Student: Two short pulses of areas A₁ and A₂, arriving at times 0 and τ, are supposed to make a sample emit a third pulse at 2τ. But if the dipoles have run out of step before the second pulse arrives, their sum is zero. How can a field come out of that, and why should it measure the linewidth of a single centre?

Lecturer: The sum vanishes while each dipole keeps a phase of its own, and the second pulse reverses that phase in part of the dipole. We shall derive the echo twice: from the Bloch equations and the wave equation, and then from probability amplitudes and a sum over radiating dipoles.

Student: Fix the model first, including what "short" and "thin" mean.

Lecturer: Independent two-level centres, with ground state |g⟩ and excited state |e⟩, fill a slab 0 < z < L with number density N. All start in |g⟩. The host is lossless and nonmagnetic, has a constant refractive index n and fills all space. We use SI units.

Pulse j has the field ℰⱼ(t) cos(ωt − kⱼ·r). Both wave vectors have length k = nω/c, and they enclose a small angle θ inside the host. Both fields are polarised perpendicular to the plane of k₁ and k₂. The transition dipole d is real, lies along that polarisation and includes any local-field factor. The Rabi frequency is Ωⱼ = dℰⱼ/ħ, the area is Aⱼ = ∫Ωⱼ dt, and the pulse's phase at a centre is φⱼ = kⱼ·r.

A centre has the transition frequency ω + Δ. In the frame rotating at ω, and in the rotating-wave approximation, its Hamiltonian is

H/ħ = Δ|e⟩⟨e| − (Ω/2)M,  with M = exp(iφ)|e⟩⟨g| + exp(−iφ)|g⟩⟨e|.  (1)

The static detunings follow a Gaussian distribution p(Δ) with zero mean and standard deviation Δ₀. Its Fourier transform is

G(t) = ∫p(Δ) exp(−iΔt) dΔ = exp(−Δ₀²t²/2).  (2)

Let T₁ be the population lifetime and T₂ the coherence lifetime. "Short" means that the pulse duration tₚ is much less than 1/Δ₀, τ, T₁ and T₂, so we drop detuning and relaxation during a pulse. We also take Δ₀τ ≫ 1 and Δ₀T₂ ≫ 1. "Thin" means that each centre feels the incident pulses unchanged, and that the field radiated by the centres does not act back on them. The lit region is wide enough to count as an infinite slab, yet light crosses it in a time much less than tₚ.

Student: Then give me the first derivation.

Lecturer: Take the density matrix ρ, the coherence σ = ⟨e|ρ|g⟩ and the inversion w = ⟨e|ρ|e⟩ − ⟨g|ρ|g⟩. The mean dipole is dσ exp(−iωt) + c.c., where c.c. is the complex conjugate. Evaluating dρ/dt = −(i/ħ)[H, ρ] and adding relaxation at constant rates gives the Bloch equations

dσ/dt = −(iΔ + 1/T₂)σ − (i/2)Ωw exp(iφ),
dw/dt = Ω Im[2σ exp(−iφ)] − (w + 1)/T₁.  (3)

During a pulse, write σ exp(−iφ) = (u + iv)/2. Then du/dt = 0, dv/dt = −Ωw and dw/dt = Ωv. This is a rotation through the area A. With primes for values after the pulse,

u′ = u,  v′ = v cos A − w sin A,  w′ = w cos A + v sin A.

Substitute u = σ exp(−iφ) + c.c. and iv = σ exp(−iφ) − c.c., and use the half-angle formulas:

σ′ = cos²(A/2) σ + sin²(A/2) exp(2iφ) σ* − (i/2)w sin A exp(iφ).  (4)

Student: Where does a complex conjugate come from? A pulse cannot reverse time.

Lecturer: It comes from treating u and v differently. For A = π the rotation keeps u and changes the sign of v, which reflects σ exp(−iφ) in the real axis. The accumulated phase changes sign, while the detuning and the sense of precession stay as they were.

Now follow the sequence. The first pulse acts on σ = 0, w = −1 and leaves σ = (i/2) sin A₁ exp(iφ₁), w = −cos A₁. Just before the second pulse, equations (3) with Ω = 0 give

σ(τ) = (i/2) sin A₁ exp(iφ₁) exp(−iΔτ − τ/T₂),
w(τ) = −1 + (1 − cos A₁) exp(−τ/T₁).

Apply (4), and let the result evolve freely to a time t > τ:

σ(t) = (i/2) sin A₁ cos²(A₂/2) exp(iφ₁) exp(−iΔt − t/T₂)
 − (i/2) w(τ) sin A₂ exp(iφ₂) exp[−(iΔ + 1/T₂)(t − τ)]
 − (i/2) sin A₁ sin²(A₂/2) exp[i(2φ₂ − φ₁)] exp[−iΔ(t − 2τ) − t/T₂].  (5)

Student: That is three terms. Why may you keep just the last?

Lecturer: Average over Δ with (2). The three terms acquire the factors G(t), G(t − τ) and G(t − 2τ). At t = 2τ the first two factors are G(2τ) and G(τ), which tend to zero for Δ₀τ ≫ 1. The third is G(0) = 1: its phase −Δ(t − 2τ) vanishes for every centre at once. Near that time the averaged coherence is

⟨σ⟩ = B(t) exp(iK·r),  with K = 2k₂ − k₁,
B(t) = −(i/2) sin A₁ sin²(A₂/2) G(t − 2τ) exp(−t/T₂).  (6)

Student: That is a polarisation, and I asked for a field. Besides, K does not have the length of a light wave's wave vector.

Lecturer: Its length is |K| = k√(5 − 4 cos θ), so there is a mismatch κ = |K| − k, equal to kθ² to lowest order in θ. Take the slab faces perpendicular to K. The polarisation P = Nd⟨σ⟩ exp(−iωt) + c.c. is then uniform across the slab, and it drives a plane wave along z through

∂²E/∂z² − (n²/c²) ∂²E/∂t² = μ₀ ∂²P/∂t².

Write E = (1/2)ℰ exp[i(kz − ωt)] + c.c. Take the envelopes to vary slowly over a wavelength and an optical period, and drop the transit time as we agreed. What remains is

∂ℰ/∂z = i [ωNd/(nε₀c)] B(t) exp(iκz).  (7)

No echo enters at z = 0. Integrating to z = L gives

ℰ(t) = ℰ₀ F sin A₁ sin²(A₂/2) G(t − 2τ) exp(−t/T₂),  (8)

where

ℰ₀ = ωNdL/(2nε₀c),
F = (1/L)∫₀ᴸ exp(iκz) dz = exp(iκL/2) sin(κL/2)/(κL/2).

The mismatch costs the factor |F|, which tends to 1 for kθ²L ≪ 1. The echo travels along 2k₂ − k₁, and at t = 2τ its field is proportional to sin A₁ sin²(A₂/2) exp(−2τ/T₂). The area factor reaches its maximum of 1 for A₁ = π/2 and A₂ = π, and for weak pulses it becomes A₁A₂²/4.

Student: The factor exp(−t/T₂) keeps falling while the echo is emitted, so the maximum cannot be at 2τ. Does that spoil the decay law?

Lecturer: Put t = 2τ + s. The time dependence in (8) becomes

exp(−2τ/T₂) × exp(−Δ₀²s²/2 − s/T₂).

The maximum lies at s = −1/(Δ₀²T₂), which is the fraction 1/(Δ₀T₂) of the echo's own time scale 1/Δ₀. The second factor does not contain τ, so changing the delay rescales the echo without changing its shape. The intensity I is proportional to |ℰ|², and both its peak and its time integral obey

I(τ) ∝ sin²A₁ sin⁴(A₂/2) exp(−4τ/T₂).  (9)

The exponent is doubled once because the coherence lives for 2τ, and again because the field is squared.

Student: You still have not mentioned a spectrum. Where does the linewidth come in?

Lecturer: Drive centres of one detuning with a weak continuous wave. To first order in Ω we have w = −1, and the steady state of (3) is

σ exp(−iφ) = (iΩ/2)/(1/T₂ + iΔ).  (10)

By the second of equations (3), the excitation rate is Ω times the imaginary part of this, namely (Ω²T₂/2)/(1 + Δ²T₂²). It falls to half its peak at Δ = ±1/T₂. Define the homogeneous width Γ as the full width at half maximum in ordinary frequency. Then

Γ = (2/T₂)/(2π) = 1/(πT₂).  (11)

For Δ₀τ ≫ 1 and Δ₀T₂ ≫ 1, a plot of ln I against τ therefore has the slope −4/T₂ = −4πΓ.

Student: And how do I check that a sample is thin?

Lecturer: For Δ₀T₂ ≫ 1 the average of 1/(1/T₂ + iΔ) over the detunings is πp(0). Use the average of (10) in place of B in (7), with κ = 0. You get ∂ℰ/∂z = −αℰ/2, with the intensity absorption coefficient

α = πωNd²p(0)/(nε₀cħ).  (12)

In the same limit exp(−t/T₂) is constant across the echo, and ∫G dt = 2πp(0). The area of the echo is then

Aₑ = (d/ħ)∫|ℰ| dt = αL |F| |sin A₁| sin²(A₂/2) exp(−2τ/T₂).  (13)

For αL ≪ 1, a weak wave crosses the slab almost undiminished and the echo turns the centres through a small angle. That is the condition expressed by the thin-sample premise.

Student: I distrust one step. You put T₂ into (3) by hand and then announced that the echo measures it. Why does the second pulse undo one kind of dephasing and leave the other?

Lecturer: The second derivation answers that, with no Bloch equations and no envelope equation. Give each centre a state a|g⟩ + b|e⟩ and two explicit disturbances.

First, its transition frequency fluctuates by ξ(t). This is Gaussian white noise of zero mean, with ⟨ξ(t)ξ(t′)⟩ = 2γδ(t − t′), independent from centre to centre.

Second, |e⟩ decays to |g⟩ at the constant rate 1/T₁. We use the quantum-jump rule. As long as no decay occurs, b shrinks at the rate 1/(2T₁), and the squared norm of the state is the probability of that history. A decay resets the centre to |g⟩. Mean values are sums over the histories.

The operator M in (1) satisfies M² = 1, so the propagator of a short pulse is

U = exp(iAM/2) = cos(A/2) + i sin(A/2) M.

Abbreviate Cⱼ = cos(Aⱼ/2) and Sⱼ = sin(Aⱼ/2). The amplitude for staying in a level is Cⱼ, that for going up is iSⱼ exp(iφⱼ), and that for going down is iSⱼ exp(−iφⱼ). In the dark, a is constant, while b is multiplied in the first and second intervals by

f₁ = exp[−iΔτ − iχ₁ − τ/(2T₁)],
f₂ = exp[−iΔ(t − τ) − iχ₂ − (t − τ)/(2T₁)].

Here χ₁ is the integral of ξ from 0 to τ, and χ₂ is its integral from τ to t. Without a decay, two paths lead to each final level:

a = C₁C₂ − S₁S₂ f₁ exp[i(φ₁ − φ₂)],
b = i f₂ [C₁S₂ exp(iφ₂) + S₁C₂ f₁ exp(iφ₁)].  (14)

The dipole is d ba* exp(−iωt) + c.c., and multiplying out gives

ba* = i S₁C₁C₂² f₁f₂ exp(iφ₁)
 + i S₂C₂ (C₁² − S₁²|f₁|²) f₂ exp(iφ₂)
 − i S₁C₁S₂² f₁*f₂ exp[i(2φ₂ − φ₁)].  (15)

Student: Which of these is the echo, if I am not allowed to look at (5)?

Lecturer: The one in which the detuning can cancel. The first two terms contain exp(−iΔt) and exp[−iΔ(t − τ)], and the average (2) removes them near t = 2τ. The last contains f₁*f₂ and hence exp[−iΔ(t − 2τ)].

It is the interference of two paths. On one, the centre is excited between the pulses and in the ground state afterwards. On the other, it is in the ground state between the pulses and excited afterwards. At t = 2τ both paths have spent the time τ in |e⟩, so they have collected the same phase from Δ. The first pulse splits the paths, which gives S₁C₁ = (1/2) sin A₁. The second pulse must switch the level on both paths, which gives S₂² = sin²(A₂/2).

Student: You have left out the centres that decayed.

Lecturer: A centre that decays after the second pulse ends in |g⟩ and has no dipole. A decay between the pulses has the probability S₁²(1 − |f₁|²). That centre meets the second pulse in |g⟩ and contributes iS₂C₂f₂ exp(iφ₂), which contains no memory of φ₁ and does not rephase at 2τ. Adding these histories changes the bracket in the second term of (15) to 1 − 2S₁² exp(−τ/T₁), and it leaves the echo term as it is.

Now average the echo term over the noise. It contains exp[−i(χ₂ − χ₁)]. For a Gaussian variable X of zero mean, ⟨exp(−iX)⟩ = exp(−⟨X²⟩/2). White noise makes χ₁ and χ₂ independent, with variances 2γτ and 2γ(t − τ). The variance of their difference is the sum 2γt, so

⟨f₁*f₂⟩ = exp[−iΔ(t − 2τ)] exp(−t/T₂),  with 1/T₂ = γ + 1/(2T₁).  (16)

This answers your objection. A static detuning is the same in both intervals and cancels in the difference of the phases. White noise is independent in the two intervals, and its variances add. Averaging (16) over Δ turns the last term of (15) into B(t) exp(iK·r), with the same B as in (6) and with T₂ now derived from the disturbances.

Student: But noise merely changes the phase of each dipole. Why should the intensity fall at all?

Lecturer: Square the sum of the fields of all the centres. The terms that pair a centre with itself carry no position phase and form no beam. The terms that pair different centres factorise, because the centres are independent, into products of mean dipoles. They form the beam, and for many centres they give the square of the mean field.

Toward a distant detector, light with a wave vector q of length k picks up the phase exp(−iq·r) from a centre at r. The echo is thus a sum of terms exp[i(K − q)·r]. The phase gradient |K − q| is smallest when q is parallel to K, where it equals κ. That gives the direction 2k₂ − k₁.

Student: I want the prefactor from that sum too.

Lecturer: Take the slab normal along K again. The mean polarisation is transverse and uniform across the slab, so it has no divergence, and the field follows from the retarded vector potential alone. A dipole D exp(−iωt) contributes μ₀ω²D exp(ikR)/(4πR) to the coefficient of exp(−iωt) in the field at a distance R.

Observe at a point Z beyond the slab, and sum over a sheet at depth z. A ring of that sheet has the area 2πR dR, with R running from Z − z to infinity. Give k a small positive imaginary part and let it tend to zero afterwards:

∫ [exp(ikR)/R] 2πR dR = (2πi/k) exp[ik(Z − z)].

Insert D = dB(t) exp(i|K|z) and add the sheets, each with N dz centres per unit area:

(1/2)ℰ exp(ikZ) = [iμ₀ω²Nd/(2k)] B(t) exp(ikZ) ∫₀ᴸ exp(iκz) dz.  (17)

Since μ₀ω²/k = ω/(nε₀c), this is (8) with the same sign and prefactor, and squaring gives (9).

Student: And the width, without borrowing the steady state (10)?

Lecturer: Treat a weak continuous wave as a succession of small pulses of area Ω dt′. To first order a = 1, and each small pulse adds (i/2)Ω exp(iφ) dt′ to b. By the same Gaussian average, a contribution of age t′ has been multiplied by exp(−iΔt′ − t′/T₂). The sum over all ages is

⟨ba*⟩ exp(−iφ) = (iΩ/2) ∫ exp(−iΔt′ − t′/T₂) dt′ = (iΩ/2)/(1/T₂ + iΔ),

with t′ running from 0 to infinity. The imaginary part is the dipole component in quadrature with the field, which absorbs power. It is a Lorentzian of half width 1/T₂ in Δ, so Γ = 1/(πT₂) again.

Student: Show me that all these inequalities can hold together.

Lecturer: Take a model layer of optically active point defects in a wide-gap semiconductor, driven at a vacuum wavelength of 793 nm. Its parameters are all assumed: n = 2.5, L = 10 μm, N = 5 × 10¹³ cm⁻³, d = 10⁻²⁹ C m, Δ₀/(2π) = 1 GHz, T₁ = 10 ns and 1/γ = 30 ns. Choose pulses of areas π/2 and π with tₚ = 10 ps, τ = 3 ns and θ = 0.05 rad, lighting a region 100 μm wide.

Then Δ₀tₚ = 0.063, Δ₀τ = 18.8 and αL = 0.034, and light crosses the lit width in 0.83 ps. Equation (16) gives T₂ = 12 ns, so Δ₀T₂ = 75.4 and Γ = 26.5 MHz.

The model's echo travels at 0.0999 rad to k₁ inside the host, with |F| = 0.990. Its field at 2τ is 537 V/m, and its area is 0.020 rad. Lengthening the delay to 9 ns multiplies its intensity by 0.135.

Student: The two routes share a Hamiltonian, so their agreement cannot test that. What does each one assume?

Lecturer: Both assume independent two-level centres that start in the ground state, the rotating-wave approximation, short pulses with the same areas at every centre, and a static spread of detunings with Δ₀τ ≫ 1. Both assume a thin, wide slab with a short transit time. The pulse algebra then fixes the area factor, the cancellation of Δ fixes the time 2τ, and the pulse phases fix the direction.

The first route adds that the coherence relaxes at a constant rate 1/T₂, whatever the mechanism, and that the field envelope varies slowly along z. It needs no relation between T₁ and T₂. The echo term of (5) does not contain w(τ), so the law by which the populations relax between the pulses does not enter the echo.

The second route adds a mechanism: decay at a constant rate, and frequency noise that is Gaussian, white and independent between centres. In return it gives 1/T₂ = γ + 1/(2T₁), hence T₂ ≤ 2T₁ and Γ ≥ 1/(2πT₁). It replaces the slowly varying envelope along z by a sum of retarded fields.

Student: Then the constant rate in one route and the white noise in the other do the same job. Does the exponential decay depend on that premise?

Lecturer: It does, and the second route shows how. Give the noise a memory time τ₀, with ⟨ξ(t)ξ(t′)⟩ = η² exp(−|t − t′|/τ₀), and put x = τ/τ₀. At t = 2τ, integrating this correlation over the two intervals gives

⟨χ₁²⟩ = ⟨χ₂²⟩ = 2η²τ₀² [x − 1 + exp(−x)],
⟨χ₁χ₂⟩ = η²τ₀² [1 − exp(−x)]².

The noise multiplies the echo field by exp(−Φ), where Φ is half the variance of χ₂ − χ₁:

Φ = η²τ₀² [2x − 3 + 4 exp(−x) − exp(−2x)].  (18)

For τ ≪ τ₀ this becomes (2/3)η²τ³/τ₀, and the decay is not a simple exponential. For τ ≫ τ₀ it grows as 2γτ plus a constant, with γ = η²τ₀. White noise is the limit τ₀ → 0 at fixed γ, in which that constant, −3γτ₀, vanishes. The area factor and the direction 2k₂ − k₁ are the same for any τ₀, since the noise enters through f₁ and f₂ alone. The intensity law exp(−4τ/T₂) and the Lorentzian width 1/(πT₂) follow together when the relaxation has no memory.

Compare white noise with noise of memory time τ₀ = T₁/3 or τ₀ = T₁ in the plot, which shows the echo intensity exp(−2τ/T₁ − 2Φ), relative to its value without relaxation, for our model layer with T₁ = 10 ns and 1/γ = 1/(η²τ₀) = 30 ns held fixed. On the logarithmic scale white noise gives a straight line, the law exp(−4τ/T₂). With memory, the echo at first follows the noise-free decay exp(−2τ/T₁), because the second pulse undoes a frequency shift that has not yet changed, and only for τ ≫ τ₀ does it run parallel to the white-noise line.

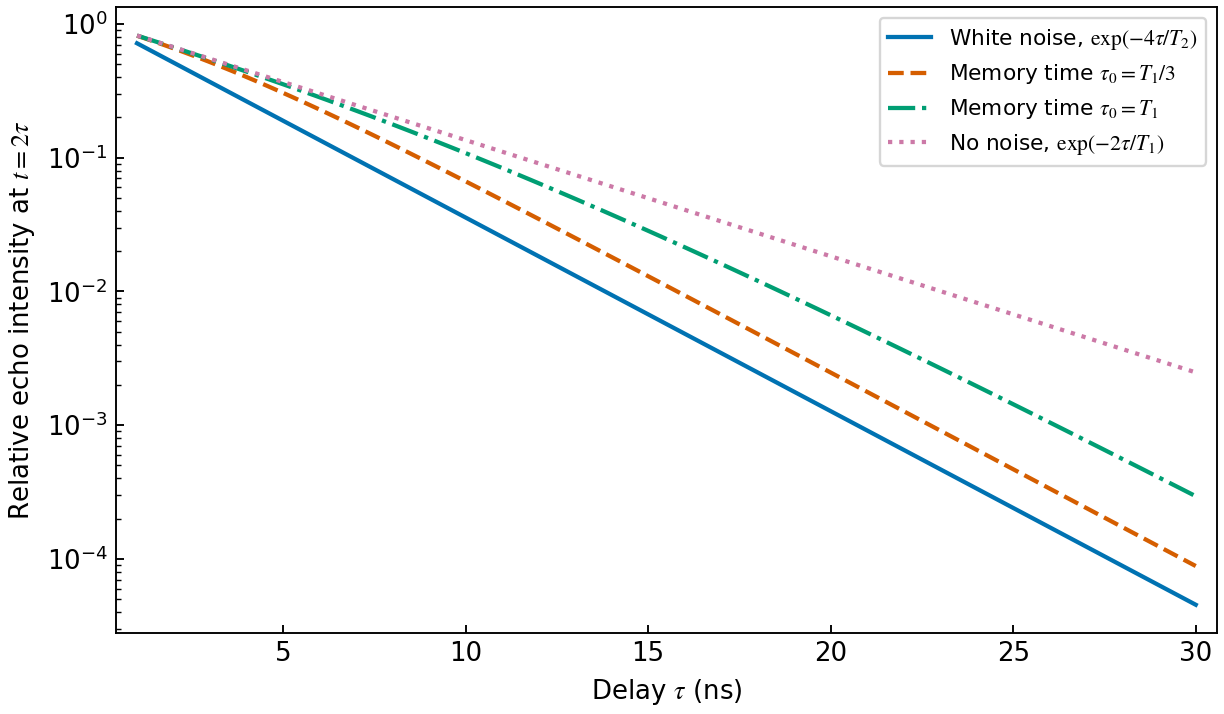

